## The radius of a boiling cavity inferred from its activation superheat

### The problem

A wall under a pool of liquid at pressure $p$ is heated slowly until one particular cavity begins to emit bubbles. At that moment a thermometer gives a reading $y$ of the superheat $T_w-T_{\rm sat}$, the wall temperature minus the saturation temperature. The run is repeated on the same cavity at $N=5$ pressures. The readings below were made for this exercise and stand for a test with HFE-7100 on a sintered copper coating.

| $p$ (kPa) | $y$ (K) | $T_{\rm sat}$ (K) | $\rho_v$ (kg/m³) | $c$ (K/kPa) |
|---|---|---|---|---|
| 50 | 3.28 | 313.0 | 4.80 | 0.592 |
| 70 | 2.55 | 323.3 | 6.51 | 0.452 |
| 100 | 2.10 | 335.0 | 8.98 | 0.339 |
| 150 | 1.57 | 349.3 | 12.9 | 0.246 |
| 200 | 1.40 | 360.3 | 16.7 | 0.196 |

The first two columns are the data; the other three follow from the model below. Each reading has an independent random error of zero mean and standard deviation $s$ = 0.05 K, and all share an unknown thermometer offset $b$. The task is to find the mouth radius $r$ of the cavity, the offset, and the uncertainties of both.

The liquid is represented by a model coolant with assumed parameters: molar mass $M$ = 0.25 kg/mol, latent heat $h_{fg}$ = 110 kJ/kg, surface tension $\sigma$ = 0.01 N/m, and boiling temperature $T_0$ = 335 K at $p_0$ = 100 kPa. Both $h_{fg}$ and $\sigma$ are taken as independent of temperature, and the pressures and the saturation curve as free of error. All results belong to this model, not to HFE-7100 or to a real coating.

### The forward model

We adopt four premises.

1. The cavity holds pure vapour, an ideal gas of density $\rho_v$. The vapour and the liquid around the mouth are at the uniform temperature $T_w$.
2. The meniscus is a spherical cap pinned to a circular mouth. It starts lower than a hemisphere and grows quasi-statically, with gravity omitted.
3. The specific volume of the liquid is set to zero. Its chemical potential then does not depend on pressure, so the vapour in the cavity has the saturation pressure $p_s(T_w)$.
4. Emission begins when the cap loses its stable equilibrium.

With $R$ the gas constant and $\Theta=Mh_{fg}/R$ = 3307 K, the Clausius–Clapeyron equation and its integral are

$$\frac{dp_s}{dT}=\frac{\rho_v h_{fg}}{T}=\frac{\Theta p_s}{T^2},\qquad p_s(T)=p_0\exp\left[\Theta\left(\frac1{T_0}-\frac1T\right)\right].\tag{1}$$

The condition $p_s(T_{\rm sat})=p$ defines $T_{\rm sat}$. From here on $\rho_v=Mp/(RT_{\rm sat})$ denotes the density at that state.

A cap of height $z$ has the radius of curvature

$$R_c=\frac{r^2+z^2}{2z}=r+\frac{(z-r)^2}{2z}.$$

The Young–Laplace pressure $2\sigma/R_c$ therefore rises with $z$ to its maximum at the hemisphere, $z=r$, and falls beyond it. A smaller overpressure is balanced by a stable cap with $z<r$. No stable cap remains once

$$p_s(T_w)-p\ \ge\ P\equiv\frac{2\sigma}{r}.\tag{2}$$

Linearising $p_s$ about $T_{\rm sat}$ with (1) gives the activation criterion

$$T_w-T_{\rm sat}\ \ge\ \frac{2\sigma T_{\rm sat}}{\rho_v h_{fg}\,r}=cP,\qquad c=\frac{T_{\rm sat}}{\rho_v h_{fg}}.\tag{3}$$

To find its range, put $x=P/p$ and $\varepsilon=T_{\rm sat}/\Theta$, so that $cP=T_{\rm sat}\varepsilon x$. Equality in (2) means $1/T_w=1/T_{\rm sat}-\ln(1+x)/\Theta$, and the threshold superheat is

$$\Delta T=T_{\rm sat}\frac{\varepsilon\ln(1+x)}{1-\varepsilon\ln(1+x)}=cP\left[1-\left(\tfrac12-\varepsilon\right)x+O(x^2)\right].\tag{4}$$

In the table $\varepsilon$ runs from 0.0946 to 0.109. Criterion (3) is thus the leading term for $x\ll1$, a capillary pressure small compared with the pool pressure.

### Linear inversion

According to (3), the readings obey

$$y_i=Pc_i+b+e_i,$$

where $e_i$ is the random error. One pressure cannot separate $P$ from $b$. Changing the pressure changes $c$, so that $P$ becomes a slope and $b$ an intercept. Let a bar denote the mean over the runs and a hat an estimate. Setting to zero the derivatives of $\sum_i(y_i-Pc_i-b)^2$ with respect to $P$ and $b$ gives

$$\hat P=\sum_i w_iy_i,\qquad \hat b=\bar y-\bar c\hat P,\qquad w_i=\frac{c_i-\bar c}{S},\qquad S=\sum_i(c_i-\bar c)^2.\tag{5}$$

The table yields $\bar y$ = 2.18 K, $\bar c$ = 0.365 K/kPa and $S$ = 0.103 K²/kPa². Hence $\hat P$ = 4.76 kPa, $\hat b$ = 0.44 K and $\hat r=2\sigma/\hat P$ = 4.20 µm. The sum of squared residuals divided by $s^2$ is $\chi^2$ = 2.5, against an expected value of $N-2=3$.

### How the errors carry through

The weights satisfy $\sum w_i=0$, $\sum w_ic_i=1$ and $\sum w_i^2=1/S$. Inserting the model for $y_i$ into (5) therefore gives

$$\hat P-P=\sum_i w_ie_i,\qquad \hat b-b=\bar e-\bar c\,(\hat P-P).\tag{6}$$

The offset has dropped out of the slope. The mean error $\bar e$ has variance $s^2/N$, and its covariance with $\hat P$ is $(s^2/N)\sum w_i=0$. Squaring and averaging (6), and averaging the product of its two parts, we obtain

$$s_P^2=\frac{s^2}{S},\qquad s_b^2=s^2\left(\frac1N+\frac{\bar c^{\,2}}{S}\right),\qquad \operatorname{cov}(\hat P,\hat b)=-\frac{\bar c\,s^2}{S}.\tag{7}$$

The standard deviations are $s_P$ = 0.16 kPa and $s_b$ = 0.06 K. The correlation coefficient is −0.93: an overestimate of the offset tends to accompany an underestimate of $P$, and so an overestimate of the radius.

To first order in the errors, $r=2\sigma/P$ gives $\delta r/r=\delta\sigma/\sigma-\delta P/P$. If $\sigma$ has an independent uncertainty $s_\sigma$, then

$$\left(\frac{s_r}{r}\right)^2=\left(\frac{s_P}{P}\right)^2+\left(\frac{s_\sigma}{\sigma}\right)^2.\tag{8}$$

The readings alone contribute $s_r=r^2s/(2\sigma\sqrt S)$ = 0.14 µm. At fixed pressures this error grows as $r^2$, and a wider spread of the $c_i$ reduces it.

### The bias from linearisation

The first relation in (6) holds for systematic errors as well as random ones. By (4), the leading term omitted from each reading is

$$\delta_i=-\left(\tfrac12-\varepsilon_i\right)\frac{c_iP^2}{p_i}.$$

Evaluated at $\hat P$, its magnitude is 3.9 % of the superheat at the lowest pressure and 0.93 % at the highest. It shifts the slope by $\sum w_i\delta_i$ = −0.25 kPa. This bias exceeds $s_P$ in magnitude, and repeating the runs does not reduce it.

We therefore fit $y_i=\Delta T_i(P)+b$ with the closed form in (4). For each $P$ the best offset is the mean of $y_i-\Delta T_i(P)$, which leaves a minimisation in one variable. Its solution is $\hat P$ = 5.03 kPa. The increase of 0.26 kPa agrees with the predicted bias to within a tenth of its size.

Linearising this model about the fitted point reproduces (5)–(7) for small changes of the parameters, with $c_i$ replaced by the sensitivity

$$J_i=\frac{\partial\Delta T_i}{\partial P}=\frac{(T_{{\rm sat},i}+\Delta T_i)^2}{\Theta\,(p_i+P)}.$$

This gives $s_P$ = 0.17 kPa. With the errors of the readings alone, the inferred parameters are

**$r$ = (3.98 ± 0.14) µm and $b$ = (0.39 ± 0.06) K.**

The new fit has $\chi^2$ = 2.8. The two values of $\chi^2$ differ by less than 1 although the estimates of $P$ differ by more than a standard deviation, so the small residuals of the linear fit did not establish that its slope was unbiased.

The plot below shows $\chi^2$ of the five readings against $P$ for the linear criterion (3) and the closed form (4), with $s$ = 0.05 K and the offset set to its best value at each $P$. The two minima are almost equally deep, but they lie at 4.76 and 5.03 kPa. Each curve rises by about 1 at one standard deviation from its minimum, and each estimate falls outside that interval of the other fit.

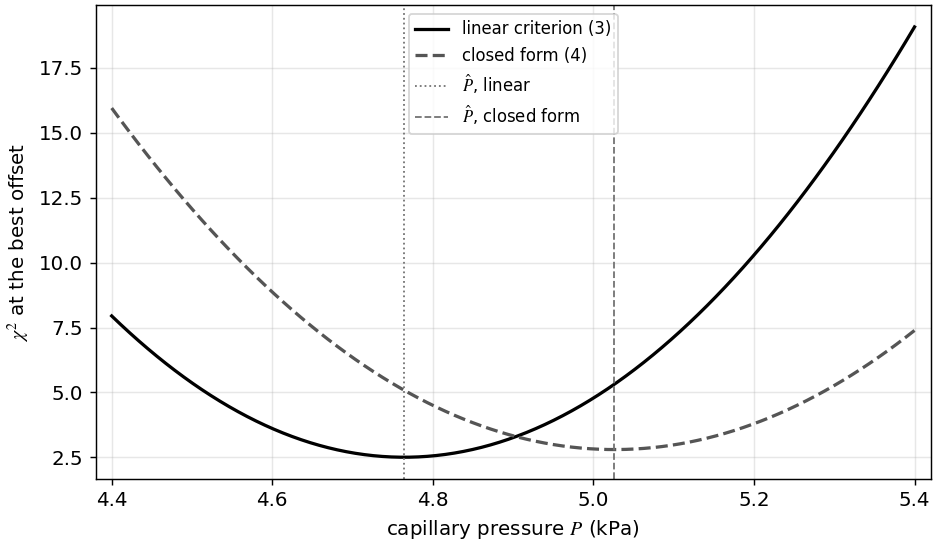

### What the data determine

The cavity enters the readings through the single quantity $P$, so the data fix $\sigma/r$ and cannot separate its factors. An assumed uncertainty of 5 % in $\sigma$, combined by (8) with 3.5 % in $P$, raises $s_r$ to 0.24 µm.

Now relax the first premise and let the cavity also hold an inert gas whose partial pressure $p_g$ stays constant as the cap grows and is the same in every run. The threshold becomes $p_s(T_w)-p=2\sigma/r-p_g$. The fit and its residuals are unchanged, but the radius is now

$$r=\frac{2\sigma}{\hat P+p_g}.$$

An assumed $p_g$ = 1 kPa gives 3.32 µm, a shift larger than the combined uncertainty above. Since $p_g\ge0$, the pure-vapour radius is the largest one compatible with given $\hat P$ and $\sigma$.

A prediction of the activation superheat needs $P$ itself, so it is unaffected by either ambiguity. At a pool pressure of 120 kPa, equation (4) gives a true superheat of 1.45 K for this cavity, with a standard deviation $Js_P$ = 0.05 K.